Deposit per pulse in self-terminated platinum growth

1. Model and premises

Platinum is deposited from tetrachloroplatinate by the reaction

PtCl₄²⁻ + 2e⁻ → Pt + 4Cl⁻.   (1)

When the electrode is stepped into the hydrogen adsorption region, a second reaction competes for the same surface sites:

H⁺ + e⁻ + * → H*.   (2)

Here * is a free site and H* is a site blocked by adsorbed hydrogen. We represent the electrode by N columns of atoms per unit area, each ending in one site. The fraction of free sites is f and the fraction of blocked sites is θ. The deposit Γ is the number of platinum atoms added per unit area since the start of the pulse, so Γ/N is the deposit in monolayers. The pulse begins at time zero and lasts for a time t. Cathodic charge is counted positive, and e is the elementary charge.

The premises are as follows.

(P1) The potential, the temperature and the concentrations at the electrode surface are constant during the pulse, so the rate constants are independent of time. The sites are equivalent and react independently of one another.

(P2) A free site receives a platinum atom with probability b per unit time. A blocked site receives none. A wholly free surface therefore grows at the rate r₀ = Nb, in atoms per unit area and time.

(P3) A deposited atom covers the site on which it lands and offers one new free site on top of itself. It neither dissolves nor moves to another column, so N is constant.

(P4) A free site is blocked by hydrogen with probability k per unit time, with k > 0, and stays blocked for the rest of the pulse.

(P5) All sites are free when the pulse begins: f(0) = 1 and θ(0) = 0.

Sections 2 and 3 use these premises as they stand. Section 4 allows hydrogen to leave the surface, and Section 5 distinguishes the sites of a gold substrate from those of platinum.

2. The deposit per pulse

In a time dt, deposition covers a fraction bf dt of the sites by (P2) and creates an equal fraction of new free sites by (P3). Hydrogen removes a fraction kf dt by (P4). The balance of free sites is

df/dt = −bf + bf − kf = −kf.   (3)

The deposition constant cancels, so the surface closes at a rate set by hydrogen adsorption. Multiplying by exp(kt) turns Eq. (3) into d[f exp(kt)]/dt = 0. With (P5), and since each site is either free or blocked,

f = exp(−kt),   θ = 1 − exp(−kt).   (4)

There are Nf free sites per unit area, each receiving atoms at the rate b. Hence dΓ/dt = r₀f. Integrating over the pulse from Γ(0) = 0 gives the deposit per pulse,

Γ(t) = r₀ ∫₀ᵗ exp(−kt′) dt′ = (r₀/k)[1 − exp(−kt)].   (5)

For kt ≪ 1 the expansion of the exponential gives Γ = r₀t(1 − kt/2 + …), so a short pulse deposits in proportion to its length. The bracket in Eq. (5) rises monotonically and stays below 1. The deposit thus stays below, and for long pulses tends to, the saturation yield

Γ∞ = r₀/k = Nb/k.   (6)

This is the self-termination of growth. The yield equals the initial rate multiplied by 1/k, the mean time for which a column remains free.

The relative shortfall from saturation is 1 − Γ/Γ∞ = exp(−kt). It falls to a chosen value ε at the pulse length

t_ε = (1/k) ln(1/ε),   (7)

which does not contain r₀. Logarithmic differentiation of Eq. (5) gives the sensitivity of the deposit to the pulse length,

S = d ln Γ/d ln t = kt/[exp(kt) − 1].   (8)

A small relative timing error produces S times that relative error in Γ, and S falls from 1 for short pulses to 0 for long ones.

The faradaic charge of reactions (1) and (2) is 2e for each platinum atom and e for each hydrogen atom. By Eqs. (4) and (5) the charge per unit area is

Q = 2eΓ + eNθ = eN(2b/k + 1)[1 − exp(−kt)].   (9)

Both contributions have the same time dependence. The share of this charge that goes into metal is therefore the same for every pulse length:

η = 2eΓ/Q = 2b/(2b + k).   (10)

3. Distribution of the saturated deposit

Consider one free column during a pulse long enough to block it. The probability that neither reaction has occurred after a time t′ is exp[−(b + k)t′]. The probability that the next event is a deposition is therefore

p = ∫₀^∞ b exp[−(b + k)t′] dt′ = b/(b + k).

After a deposition the column is free again by (P3), and the same competition is repeated. A column gains n atoms if n depositions are followed by one blocking event, which has the probability

Pₙ = (1 − p)pⁿ,   n = 0, 1, 2, …   (11)

Differentiating the geometric series Σpⁿ = 1/(1 − p) and multiplying by p gives Σnpⁿ = p/(1 − p)². The mean gain per column is then

⟨n⟩ = p/(1 − p) = b/k,   (12)

in agreement with Eq. (6). A fraction 1 − p of the columns gains nothing, and a fraction p² gains two or more atoms. Saturation thus does not imply a closed atomic layer. For b = k the yield is one monolayer, yet half of the columns receive no atom.

4. Reversible blocking

Replace the last clause of (P4) by the premise that a blocked site becomes free with probability k_d per unit time. With θ = 1 − f and λ = k + k_d, the balance becomes

df/dt = −kf + k_d(1 − f) = k_d − λf.   (13)

The difference f − k_d/λ obeys Eq. (3) with λ in place of k, and it starts from 1 − k_d/λ = k/λ. Therefore

f = k_d/λ + (k/λ) exp(−λt).

Integrating r₀f over the pulse gives the deposit with reversible blocking,

Γ_d(t) = r₀k_d t/λ + (r₀k/λ²)[1 − exp(−λt)].   (14)

For k_d = 0 this is Eq. (5). For any k_d > 0 the first term grows without bound, so the finite yield of Eq. (6) depends on blocking being irreversible. The first term equals the limiting value of the second at the time

t_c = k/(k_d λ).   (15)

The deposit has a plateau in the interval 1/λ ≪ t ≪ t_c. The ratio of the two ends of this interval is λt_c = k/k_d, so a plateau requires k ≫ k_d.

5. The first pulse on gold and a train of pulses

If the substrate sites have the same constants b and k as platinum sites, Eq. (5) holds from the first pulse onward. We now assume instead, as a premise of the model, that a bare gold site binds no hydrogen and receives a platinum atom with probability a per unit time, with a > 0. It then becomes a free platinum site and obeys (P2) to (P4), with irreversible blocking.

Let u be the fraction of bare gold, so that u + f + θ = 1. The initial state is u = 1, f = θ = 0, and the balances are

du/dt = −au,   df/dt = au − kf,   dθ/dt = kf.   (16)

The first gives u = exp(−at). The second then reads d[f exp(kt)]/dt = a exp[(k − a)t], and for a ≠ k its integral is

f = a[exp(−at) − exp(−kt)]/(k − a).

The blocked fraction follows from θ = 1 − u − f:

θ = 1 − [k exp(−at) − a exp(−kt)]/(k − a).   (17)

For a = k the limit of this expression is θ = 1 − (1 + kt) exp(−kt).

Metal now arrives on both kinds of open site, so the deposit Γ₁ of the first pulse grows at the rate Nau + r₀f. By Eq. (16) this rate equals −N du/dt + (r₀/k) dθ/dt, which integrates to

Γ₁(t) = N[1 − exp(−at)] + (r₀/k)θ(t),   (18)

with θ from Eq. (17). For long pulses u → 0 and θ → 1, so

Γ₁ → N + r₀/k.   (19)

Each column must receive one platinum atom before it can be blocked, and it then gains the mean number b/k of Eq. (12) in addition.

Suppose that between pulses the potential is raised so that all hydrogen is removed, with no metal deposited or dissolved. In a train of M pulses of length t, pulse j begins with the bare fraction uⱼ = exp[−(j − 1)at], and all other sites are free platinum. The balances are linear, so this pulse deposits uⱼΓ₁ + (1 − uⱼ)Γ, with Γ from Eq. (5). Summing the geometric series in uⱼ gives

Γ_tot = MΓ + (Γ₁ − Γ)[1 − exp(−Mat)]/[1 − exp(−at)].   (20)

As the gold is covered, the deposit per pulse tends to Eq. (5). For long pulses the total tends to N + Mr₀/k.

6. Numerical illustration

Consider a model gold electrode in a PtCl₄²⁻ solution, stepped into the hydrogen adsorption region. We assume a site density N = 1.5 × 10¹⁹ m⁻² and the rate constants a = 3 s⁻¹, b = 2 s⁻¹ and k = 5 s⁻¹. For the comparison with reversible blocking we assume k_d = 0.05 s⁻¹. All the results below belong to this model.

On the platinum-covered surface the initial rate is r₀ = 3.00 × 10¹⁹ m⁻² s⁻¹. Equation (6) gives a saturation yield of 6.00 × 10¹⁸ atoms per m², or 0.400 monolayer. With an atomic mass of 195.08 amu for platinum, this is 1.94 mg/m². By Eq. (7) the shortfall drops to ε = 0.01 after 0.921 s.

A saturating pulse passes 1.92 C/m² into metal and 2.40 C/m² into adsorbed hydrogen, so η = 0.444. By Eq. (11), a fraction 0.714 of the columns gains no atom in such a pulse, and a fraction 0.0816 gains two or more.

The table lists the deposit in monolayers on platinum with irreversible blocking, Eq. (5), on platinum with reversible blocking, Eq. (14), and in the first pulse on gold, Eq. (18).

t (s) | Γ/N | Γ_d/N | Γ₁/N
0.1 | 0.157 | 0.157 | 0.282
0.3 | 0.311 | 0.312 | 0.721
1 | 0.397 | 0.409 | 1.304
3 | 0.400 | 0.452 | 1.400
30 | 0.400 | 0.986 | 1.400

Lengthening the pulse from 3 s to 30 s raises Γ by a relative amount of 3.1 × 10⁻⁷. With reversible blocking, for which t_c = 19.8 s, the same change multiplies the deposit by 2.18.

The plot below shows the three deposits of the table against the pulse length on a logarithmic time axis, for a = 3 s⁻¹, b = 2 s⁻¹, k = 5 s⁻¹ and, with reversible blocking, k_d = 0.05 s⁻¹. With irreversible blocking the deposit on platinum levels off at b/k = 0.400 monolayer, and that of the first pulse on gold levels off one monolayer higher. With reversible blocking the deposit follows Γ for short pulses and slows near the saturation yield, but it keeps growing and reaches about twice that yield at t_c.

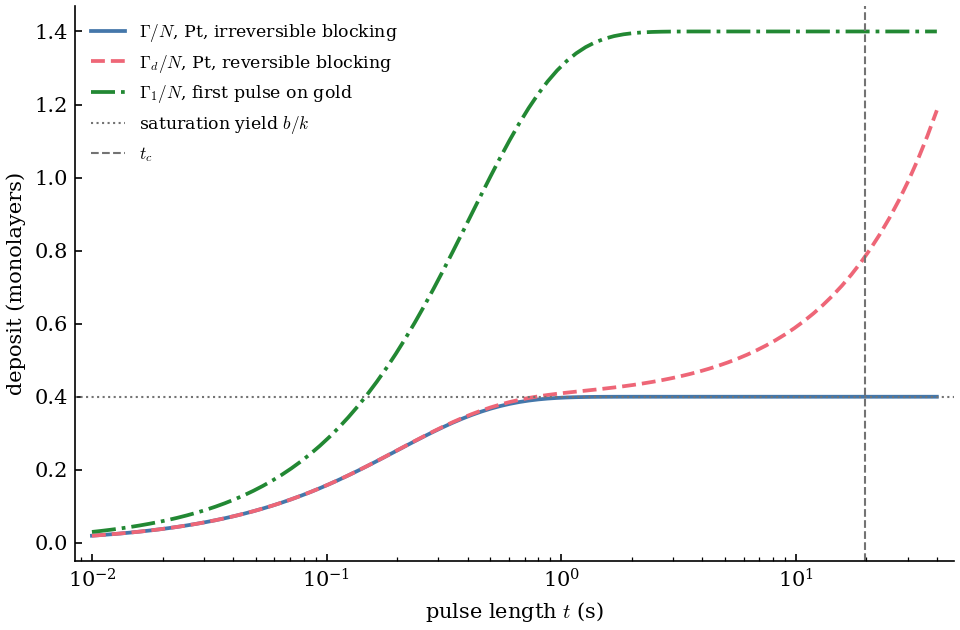

With irreversible blocking, a pulse of 1 s on platinum has the timing sensitivity S = 0.0339. A train of 5 such pulses, starting on bare gold, deposits 2.94 monolayers according to Eq. (20). The long-pulse limit for the same train is 3 monolayers: one monolayer that covers the gold, and r₀/(Nk) = 0.400 monolayer for each pulse.